# Why does the outer ring's conductance appear in the leak formula for a pumped double seal?

The lid of an etch chamber is sealed by two concentric fluoroelastomer rings. Air leaks past the outer ring into the groove between them, and past the inner ring into the chamber. A small pump line is connected to the groove. With linear leak conductances $C_1$ (outer ring) and $C_2$ (inner ring), and with pumping speed $S$ at the groove, I was given the chamber load

$$Q=\frac{P_a C_1 C_2}{S+C_1+C_2},$$

together with the statement that this is $C_2/(S+C_1+C_2)$ times the load with the outer ring alone.

I would have guessed a factor $C_2/(S+C_2)$, because air that has passed the outer ring goes either to the pump or to the chamber. Where does the extra $C_1$ come from? Is there a smallest model in which the formula can be checked by hand, and what exactly does "chamber pressure is negligible" require?

---

## Answer

Your fraction $C_2/(S+C_2)$ correctly describes how the **net** flow through the outer ring is divided. But that net flow is itself smaller than the flow through an outer ring standing alone, because the groove is at a pressure above zero. The product of the two effects is $C_2/(S+C_1+C_2)$. One unknown pressure is enough to show it.

### Premises and conventions

- All pressures are partial pressures of air, treated as one gas at a uniform temperature $T$.
- Gas flow $Q$ is a throughput, pressure times volume per time. A throughput $Q$ carries $Q/(k_BT)$ molecules per unit time.
- Each ring passes a flow equal to its conductance times the air pressure difference across it. The conductances do not depend on pressure.
- The groove has one pressure $P_1$, and the pump removes the throughput $SP_1$. Here $S$ is the speed available at the groove, with the pump line included.
- The rings and walls neither store nor release gas.
- At first, the chamber is held at zero air pressure. This premise is relaxed below.

### The model with one unknown

In the steady state, the net flow in through the outer ring equals the flow to the pump plus the flow to the chamber:

$$C_1(P_a-P_1)=SP_1+C_2P_1 .$$

Collecting the terms in $P_1$ gives

$$P_1=\frac{C_1P_a}{S+C_1+C_2},\qquad Q=C_2P_1=\frac{P_aC_1C_2}{S+C_1+C_2}.$$

If the outer ring alone separates the atmosphere from the chamber, the load is $Q_{\rm outer}=C_1P_a$. Hence

$$f\equiv\frac{Q}{Q_{\rm outer}}=\frac{C_2}{S+C_1+C_2}.$$

The load is *multiplied* by $f$. It is divided by

$$\frac1f=1+\frac{C_1}{C_2}+\frac{S}{C_2}.$$

The first two terms are what the second ring achieves without a pump. The pump adds $S/C_2$, so its contribution is set by the comparison of $S$ with the *inner* ring's conductance.

### A check with small whole numbers

Measure conductances and speeds in units of $C_2$ and pressures in units of $P_a$. Take $C_1=2$, $C_2=1$ and $S=3$. Then $P_1=2/6=1/3$, and the flows are:

| Path | Flow |
|---|---|
| Net flow through the outer ring | $2(1-1/3)=4/3$ |
| Flow to the groove pump | $3\times 1/3=1$ |
| Flow to the chamber | $1\times 1/3=1/3$ |

The last two add up to the first. Your fraction is visible here: the chamber receives $(1/3)/(4/3)=1/4$ of the net inflow, which is $C_2/(S+C_2)$.

The outer ring alone would pass a flow of 2, however, not $4/3$. The groove pressure has reduced the inflow to $2/3$ of that value. The full factor is therefore

$$f=\frac23\times\frac14=\frac16,$$

in agreement with $C_2/(S+C_1+C_2)=1/6$. In symbols, the same two steps are

$$f=\underbrace{\frac{S+C_2}{S+C_1+C_2}}_{\text{reduced inflow}}\times\underbrace{\frac{C_2}{S+C_2}}_{\text{division of the inflow}} .$$

### The same factor as a probability

Suppose that the molecules move independently. The net flow through the outer ring is then the difference of two one-way flows, $C_1P_a$ inward and $C_1P_1$ outward. A molecule in the groove has three exits: back to the atmosphere, to the pump, or to the chamber.

Let the groove have volume $V$ and be well mixed. It holds $N=P_1V/(k_BT)$ molecules. An exit of conductance $C$ removes $CP_1/(k_BT)=NC/V$ molecules per unit time, so each molecule takes that exit at the rate $C/V$. The probability that it is still in the groove after a time $t$ is $e^{-(S+C_1+C_2)t/V}$. The probability that it ends up in the chamber is therefore

$$\int_0^\infty \frac{C_2}{V}\,e^{-(S+C_1+C_2)t/V}\,dt=\frac{C_2}{S+C_1+C_2}=f .$$

This locates the extra $C_1$: it is the exit back through the outer ring. The fraction $C_2/(S+C_2)$ leaves out the molecules that return to the atmosphere, and it must then be applied to the net inflow. The fraction $f$ counts them, and it applies to the one-way inflow $C_1P_a$, which equals the load of the outer ring alone.

### Numbers for a model lid

Take an air pressure of $P_a=$ 10⁵ Pa outside and a temperature of 300 K. The assumed conductances are $C_1=$ 2 × 10⁻⁴ cm³/s and $C_2=$ 10⁻⁴ cm³/s. They are parameters of a model lid, not measured properties of fluoroelastomer. The outer ring alone would give a load of 20 Pa cm³/s. With both rings and several assumed groove speeds, the formula gives:

| $S$ (cm³/s) | $P_1$ (Pa) | $Q$ (Pa cm³/s) | $f$ |
|---|---|---|---|
| 0 | 6.67 × 10⁴ | 6.67 | 0.333 |
| 3 × 10⁻⁴ | 3.33 × 10⁴ | 3.33 | 0.167 |
| 0.1 | 199 | 0.0199 | 9.97 × 10⁻⁴ |
| 10 | 2.00 | 2.00 × 10⁻⁴ | 1.00 × 10⁻⁵ |

The second row is the whole-number example in physical units. There $S=C_1+C_2$, and the load is half that of the unpumped pair. In the last row, 4.83 × 10¹⁰ molecules per second enter the chamber.

### Which comparison is meant?

The factor depends on the reference arrangement. With the chamber still at zero air pressure, the three natural choices are:

| Reference | Reference load | Factor multiplying it |
|---|---|---|
| Outer ring alone | $P_aC_1$ | $C_2/(S+C_1+C_2)$ |
| Inner ring alone | $P_aC_2$ | $C_1/(S+C_1+C_2)$ |
| Both rings, no groove pump | $P_aC_1C_2/(C_1+C_2)$ | $(C_1+C_2)/(S+C_1+C_2)$ |

The last line isolates the benefit of the pump. For $S=$ 10 cm³/s its factor is 3.00 × 10⁻⁵, whereas the factor relative to the outer ring alone is 1.00 × 10⁻⁵.

The load $Q$ is unchanged when $C_1$ and $C_2$ are exchanged. The groove pressure and the pump's throughput $SP_1$ do change, since both are proportional to $C_1$ at fixed $C_1+C_2$. Putting the tighter ring outside therefore gives the same chamber load with less gas for the groove pump.

### What "negligible chamber pressure" requires

Now let the chamber have an air pressure $P_2$ and a pump of speed $S_c$. Air enters it through the lid seal alone. There are two balances:

$$C_1(P_a-P_1)=SP_1+C_2(P_1-P_2),$$

$$C_2(P_1-P_2)=S_cP_2 .$$

The second gives $P_2=C_2P_1/(C_2+S_c)$. Inserting this into the first and forming the load $Q_c=S_cP_2$ yields

$$Q_c=\frac{P_aC_1C_2}{S+C_1+C_2+C_2(S+C_1)/S_c}.$$

Compared with the one-pressure result,

$$\frac{Q_c}{Q}=\frac1{1+\varepsilon},\qquad \varepsilon=\frac{C_2}{S_c}\,\frac{S+C_1}{S+C_1+C_2}<\frac{C_2}{S_c}.$$

The formula for the load is thus the limit $S_c\to\infty$, and $C_2\ll S_c$ is sufficient for it, whatever the groove speed $S$.

The statement about the *ratio* needs one more condition, because the reference load also changes. With the outer ring alone, the balance $C_1(P_a-P_2)=S_cP_2$ gives a load $P_aC_1S_c/(C_1+S_c)$. The ratio of the two loads becomes

$$f_c=f\,\frac{1+C_1/S_c}{1+\varepsilon}.$$

It reduces to $f$ when both $C_1$ and $C_2$ are small compared with $S_c$.

The whole-number example makes the correction visible. Add $S_c=5$ to $C_1=2$, $C_2=1$, $S=3$. The two balances give $P_1=12/35$ and $P_2=2/35$, so the load is $5\times2/35=2/7$ instead of $1/3$. The outer ring alone would give $10/7$, so the ratio is $1/5$ instead of $1/6$.

For the model lid with $S=$ 10 cm³/s and an assumed chamber speed of 10⁶ cm³/s, the correction is $\varepsilon=$ 1.00 × 10⁻¹⁰.

### What has to be inserted for $S$

The speed must be the one available where the leak is. Suppose that both leaks sit in a part of the groove that is connected to the pump port through a groove conductance $G$. Let $P_1$ be the pressure at the leaks and $P_p$ the pressure at the port. Flow conservation along the groove gives

$$G(P_1-P_p)=SP_p\quad\Rightarrow\quad SP_p=\frac{SG}{S+G}\,P_1 .$$

The leaks therefore see the speed

$$S_{\rm eff}=\frac{SG}{S+G},$$

and the formula for $Q$ holds with $S_{\rm eff}$ in place of $S$. Since $S_{\rm eff}<G$, a faster pump cannot lower the load below $P_aC_1C_2/(G+C_1+C_2)$.

With an assumed $G=$ 5 cm³/s and $S=$ 10 cm³/s at the port, the effective speed is 3.33 cm³/s. The chamber load rises from 2.00 × 10⁻⁴ to 6.00 × 10⁻⁴ Pa cm³/s.

### A pump with a base pressure

Return to a uniform groove and a chamber at zero air pressure. If the pump removes $S(P_1-P_b)$, where $P_b$ is its base pressure of air, the balance becomes

$$C_1(P_a-P_1)=S(P_1-P_b)+C_2P_1,$$

and the load is

$$Q_b=C_2\,\frac{C_1P_a+SP_b}{S+C_1+C_2}.$$

For $S\to\infty$ this tends to $C_2P_b$, not to zero. The original formula follows when $SP_b\ll C_1P_a$. With an assumed base pressure of 1 Pa and $S=$ 10 cm³/s, the load is 3.00 × 10⁻⁴ Pa cm³/s, and the limit for infinite speed is 1.00 × 10⁻⁴ Pa cm³/s.

Pumping hardly lowers the chamber load until $S$ becomes comparable with $C_1+C_2$; beyond that the load falls as $1/S$ in the original formula, but levels off if the groove conductance is finite or the pump has a base pressure. The three curves show the load against the pumping speed $S$ for the model lid, with $P_a=$ 10⁵ Pa, $C_1=$ 2 × 10⁻⁴ cm³/s and $C_2=$ 10⁻⁴ cm³/s held fixed. The two limitations are applied separately, with $G=$ 5 cm³/s in one curve and $P_b=$ 1 Pa in the other.

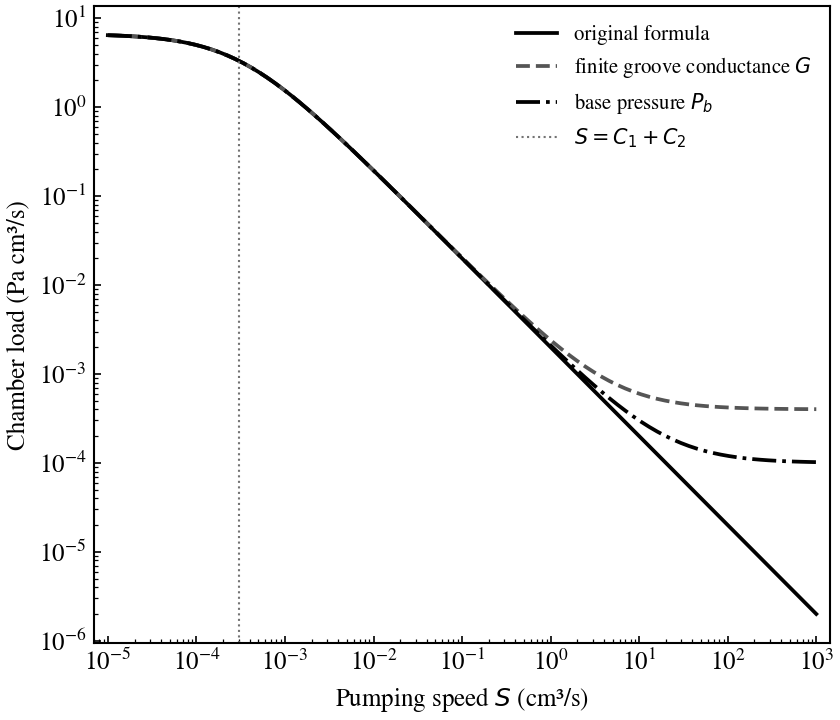

### If the groove valve closes

The same single unknown also gives the time dependence. Set $P_b=0$ again and keep the chamber at zero air pressure. With the valve open,

$$V\frac{dP_1}{dt}=C_1P_a-(S+C_1+C_2)P_1,$$

so deviations from the steady pressure decay with the time constant $V/(S+C_1+C_2)$. For an assumed groove volume of 20 cm³ and $S=$ 10 cm³/s, this is 2.00 s.

Let the valve close at $t=0$, starting from the steady pressure $P_1(0)=C_1P_a/(S+C_1+C_2)$. The term with $S$ disappears, and the solution is

$$P_1(t)=P_\infty-\bigl[P_\infty-P_1(0)\bigr]e^{-t/\tau},\qquad P_\infty=\frac{C_1P_a}{C_1+C_2},\quad \tau=\frac{V}{C_1+C_2}.$$

The chamber load is $C_2P_1(t)$. It reaches $n$ times its initial value at

$$t_n=\tau\ln\frac{P_\infty-P_1(0)}{P_\infty-nP_1(0)},\qquad nP_1(0)<P_\infty .$$

For the model lid, $\tau$ is 6.67 × 10⁴ s, but the load has grown tenfold after 18.0 s. The long time constant describes the approach to the unpumped load. The early growth is set by the gas that the pump no longer removes: at $t=0$ the pressure rises at the rate $SP_1(0)/V$, which is 1.00 Pa/s here.